FORCE ON THE LOAD CELL DURING CZOCHRALSKI SEEDING: PROBLEMS WITH SOLUTIONS

Premises and conventions

A circular crystal of radius R hangs from a load cell and touches its melt at a flat, horizontal interface. The height z is measured upward from the free melt surface far from the crystal, and the interface lies at z = h > 0. A meniscus joins the rim of the interface to the free surface.

The melt is quasi-static: its pressure is hydrostatic, and viscous and inertial forces are set to zero. The gas has the uniform pressure p₀. The melt density ρₗ and the surface tension γ are constant, and the free surface extends far beyond the meniscus.

At the rim, the meniscus makes the angle α with the vertical, 0 < α < π/2, and it moves outward on the way down. The force F on the load cell counts as positive downward. Mₛ is the solid mass that remains in the reading after taring, and g is the gravitational acceleration.

PROBLEM 1. Pressure force

Find the net vertical force that the gas and melt pressures exert on the crystal.

Solution 1

Hydrostatics gives the melt pressure at the interface:

p(h) = p₀ − ρₗ g h.

Split the pressure on the crystal into a uniform part p₀ over its whole closed surface and a remainder. The uniform part gives no net force. The remainder is p(h) − p₀ = −ρₗ g h and acts on the interface, whose area is πR². A positive pressure there would push upward, so this negative remainder pulls downward:

F_p = ρₗ g πR² h.   (1)

Answer: the pressure force is downward and equals the weight of a melt cylinder of radius R and height h.

PROBLEM 2. Surface tension and the total force

Add the pull of the meniscus and write down the total force.

Solution 2

Take as the free body the crystal together with a vanishingly thin layer of melt below the interface. The solid-gas and solid-melt surfaces then belong to the body, and their forces are internal. The boundary cuts the melt-gas surface along a circle of length 2πR.

Across this cut, the lower part of the meniscus pulls on the body with force γ per unit length, directed along the meniscus. Its downward component is γ cos α. The horizontal components cancel around the circle. Hence

F_c = 2πRγ cos α.   (2)

The crystal is in equilibrium under its weight, the two downward forces (1) and (2), and the upward pull of the suspension. The load cell therefore carries

F = Mₛ g + ρₗ g πR² h + 2πRγ cos α.   (3)

Answer: equation (3).

PROBLEM 3. What the two melt terms weigh

Show that the last two terms of (3) together equal the weight of all melt raised above the free level.

Solution 3

Let z(r) be the meniscus profile for r ≥ R, and let ψ be its slope angle below the horizontal, so that dz/dr = −tan ψ. At the rim ψ = π/2 − α, hence sin ψ = cos α.

Consider the ring of melt between r and r + dr, from z = 0 up to the surface. The pressure is p₀ both at its base and on its top, so these pressures give no net vertical force. Its weight is 2πr ρₗ g z dr. Surface tension pulls the ring up at its inner edge with 2πγ r sin ψ, taken at r, and down at its outer edge with the same expression taken at r + dr. Equilibrium requires

d(r sin ψ)/dr = −r z/ℓ²,  with ℓ = √(γ/(ρₗ g)).   (4)

Far out the slope is small and sin ψ ≈ −dz/dr. Equation (4) becomes z″ + z′/r = z/ℓ², whose decaying solution is proportional to the modified Bessel function K₀(r/ℓ). It falls exponentially, so r sin ψ → 0. Integrating (4) from R to infinity and multiplying by 2πγ gives

2πRγ cos α = ρₗ g ∫ 2πr z dr,  r from R to ∞.   (5)

Answer: the capillary term is the weight of the raised melt outside the cylinder r = R. The pressure term is the weight of the raised melt inside it. Their sum is the weight of the whole meniscus.

PROBLEM 4. Meniscus height under a thin neck

Equation (4) links h to R and α. Find h to leading order for R ≪ ℓ.

Solution 4

Put b = R cos α, the value of r sin ψ at the rim.

Inner region, r ≪ ℓ. By (4), r sin ψ changes between R and r by at most h r²/(2ℓ²). To leading order this change is dropped and r sin ψ = b. Then tan ψ = b/√(r² − b²), and integration from the rim gives

z = h − b [arcosh(r/b) − arcosh(R/b)].

For r ≫ b, arcosh(r/b) → ln(2r/b). At the rim, arcosh(1/cos α) = ln[(1 + sin α)/cos α]. Therefore

z → h − b ln{2r/[R(1 + sin α)]}.   (6)

Outer region, r ≫ R. The slope is small and z = A K₀(r/ℓ). For r ≪ ℓ this becomes

z → A [ln(2ℓ/r) − γ_E],   (7)

where γ_E is Euler's constant.

Both forms hold where R ≪ r ≪ ℓ. Equal coefficients of ln r require A = b. Equal constants then give

h = R cos α { ln[4ℓ/(R(1 + sin α))] − γ_E }.   (8)

The result confirms the inner step: h is of order b ln(ℓ/R), so at r = √(Rℓ) the dropped change, divided by b, is of order (R/ℓ) ln(ℓ/R), which tends to zero with R/ℓ.

Answer: equation (8), to leading order in R/ℓ.

PROBLEM 5. Level and slope of the signal

A neck of solid density ρₛ and length L grows at constant R, α and h from a tared seed that keeps its mass. Find F(L) and its slope.

Solution 5

The solid mass in the reading is Mₛ = ρₛ πR² L. Insertion into (3) gives

F(L) = ρₛ g πR² L + ρₗ g πR² h + 2πRγ cos α,

dF/dL = ρₛ g πR².   (9)

Answer: the meniscus shifts the level of the signal by a constant and leaves its slope unchanged. The slope gives R without knowledge of γ, α or h.

PROBLEM 6. Silicon neck during seeding

A model silicon neck has a diameter of 3 mm and a length of 100 mm. Take g = 9.81 m/s². The assumed model parameters are:

ρₛ = 2300 kg/m³
ρₗ = 2500 kg/m³
γ = 0.75 N/m
α = 10°

The seed is tared and keeps its mass. Find (a) the meniscus height, (b) the force on the load cell, (c) the diameter that would be inferred if the whole reading were taken as solid weight, and (d) the neck length whose weight equals the melt contribution.

Solution 6

(a) The radius is R = 1.50 mm and the capillary length is ℓ = 5.53 mm, so R/ℓ = 0.271. The leading-order formula (8) gives

h = 2.89 mm.

(b) The three terms of (3) are:

Solid weight, Mₛ g: 15.9 mN
Pressure term, ρₗ g πR² h: 0.500 mN
Capillary term, 2πRγ cos α: 6.96 mN

Their sum is

F = 23.4 mN.

The melt supplies 31.9 % of this force. The capillary term exceeds the pressure term by a factor of 13.9.

The height h enters F through the pressure term, which is 2.14 % of the total. At fixed R and α, a relative change δ in h therefore changes F by the relative amount 0.0214 δ.

(c) A reading taken wholly as solid weight gives ρₛ g π(D′/2)² L = F. With the true diameter D = 2R,

D′ = D √(F/(Mₛ g)) = 3.63 mm.

The inferred diameter is too large by 21.2 %. The slope (9), here 0.159 mN per mm of neck, gives the true diameter.

(d) Setting ρₛ g πR² L* equal to the sum of the pressure and capillary terms gives

L* = 46.8 mm.

For a neck shorter than L*, the meniscus contributes more to the reading than the neck's own weight.

From what length on does the neck outweigh its meniscus? The plot shows the solid weight, the melt contribution and their sum F against L for the model neck, with the diameter held at 3 mm, α at 10° and the other parameters as given above. The solid weight crosses the constant melt contribution at L* = 46.8 mm, while F runs parallel to the solid weight at every length.

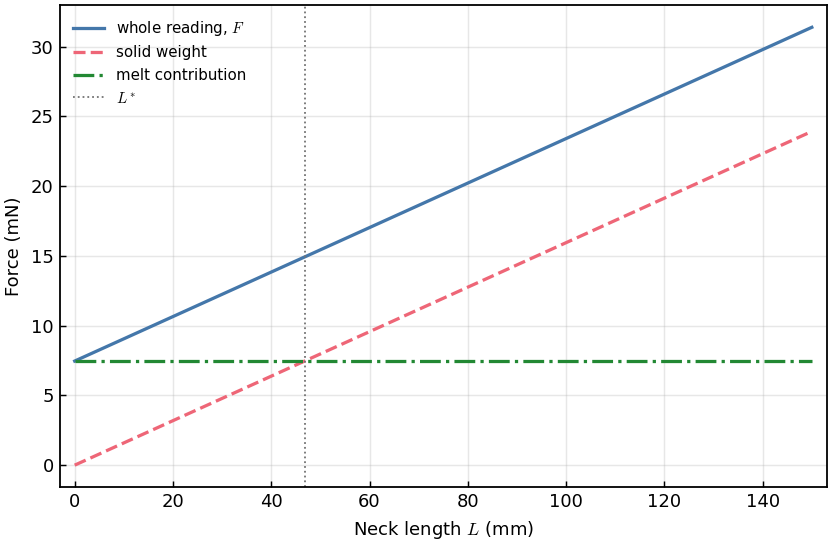

Answer: h = 2.89 mm, F = 23.4 mN, D′ = 3.63 mm and L* = 46.8 mm for the model neck.